Dear colleague,

Consider a model gate oxide in which the pair yield and the trapped fraction do not depend on thickness and trapped holes stay at the silicon interface. Before saturation, its radiation-induced flat-band shift grows as the square of the oxide thickness, and two oxide cells and one trap are enough to show it.

**Model.** Let the oxide have thickness $t$ and permittivity $\epsilon_{ox}$, with the gate at $x=0$ and the silicon at $x=t$. A short pulse of dose $D$ creates $g$ pairs per unit volume and dose, uniformly. I assume that all electrons leave the oxide at once and that no other charge changes. Split the oxide into two cells of thickness $t/2$. Each starts with $n_0=gDt/2$ holes per unit area.

Holes hop from cell 1 to cell 2 at rate $k$. From cell 2 they enter traps at the silicon interface at rate $a$, or escape into the silicon at rate $b$. Trapped holes stay. "Before saturation" means that $a$ does not depend on the trapped density $m$. With time $\tau$ and $r=a+b$,

$$\dot n_1=-kn_1,\qquad \dot n_2=kn_1-rn_2,\qquad \dot m=an_2 .$$

**Solution.** For $r\neq k$,

$$m(\tau)=an_0\left[\frac{2}{r}-\frac{e^{-k\tau}}{r-k}-\frac{(r-2k)\,e^{-r\tau}}{r(r-k)}\right].$$

At late times $m_\infty=2an_0/r=fgDt$, where $f=a/(a+b)$ is the trapped fraction. Integrating the rate equations over all time gives the same $m_\infty$ for $r=k$. The hopping rate has dropped out.

**From charge to voltage.** At flat band the field in the silicon is zero. By Gauss's law, the sheet $qm_\infty$ at $x=t$ then requires a field $-qm_\infty/\epsilon_{ox}$ throughout the oxide, counted positive towards the silicon. Integrating it from gate to silicon gives the change in gate voltage:

$$\boxed{\Delta V=-\frac{q\,m_\infty t}{\epsilon_{ox}}=-\frac{q\,g\,f\,D\,t^2}{\epsilon_{ox}}}$$

One factor $t$ counts the holes created; the other is the distance of their charge from the gate.

**Numbers.** Take $D=$ 10000 J/kg and these assumed model parameters: $g=$ 8 × 10¹⁴ pairs per cm³ and J/kg, relative permittivity 3.9, $a/k=$ 0.3 and $b/k=$ 2.7. Then $f=$ 0.1. At $k\tau=2$ the traps hold 89.8 % of their final charge. The final values are:

| $t$ (nm) | $m_\infty$ (cm⁻²) | $\Delta V$ (mV) |
|---|---|---|
| 3 | 2.40 × 10¹¹ | −33.4 |
| 6 | 4.80 × 10¹¹ | −134 |

Doubling the thickness doubles the trapped charge and quadruples the shift, at equal $g$, $f$ and $D$.

How much of the shift's growth with thickness is due to the growing trapped charge? The plot shows the final $\Delta V$ against $t$ for $D=$ 10000 J/kg, $f=$ 0.1 and the values of $g$ and relative permittivity above, together with the shift if $m_\infty$ kept its value at $t=$ 3 nm. With the charge held fixed the shift is only linear in $t$, and at 6 nm it is −66.8 mV, half the full value.

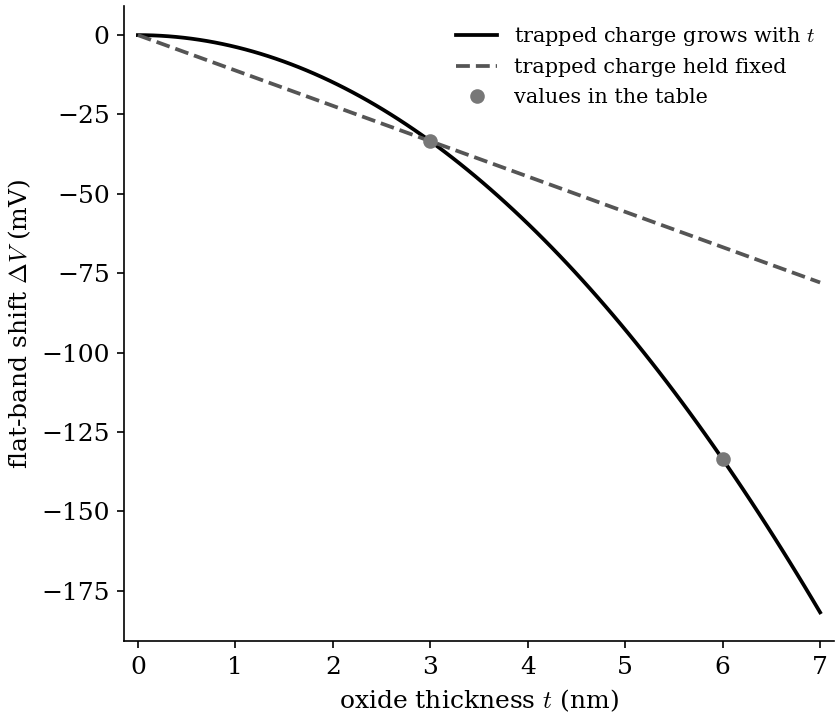

**Comparison with the general statement.** Replace the two cells by a chain of $N$, each starting with $gDt/N$ holes per unit area. Every hole reaches the last cell, so integrating over all time gives

$$r\int_0^\infty n_N\,d\tau=N\,\frac{gDt}{N}=gDt,\qquad m_\infty=fgDt .$$

The two-cell result therefore equals that of any finer division, including the continuous limit. The rate equations are linear, so the contributions of successive pulses add, and $D$ may be read as the total dose once the mobile holes have gone.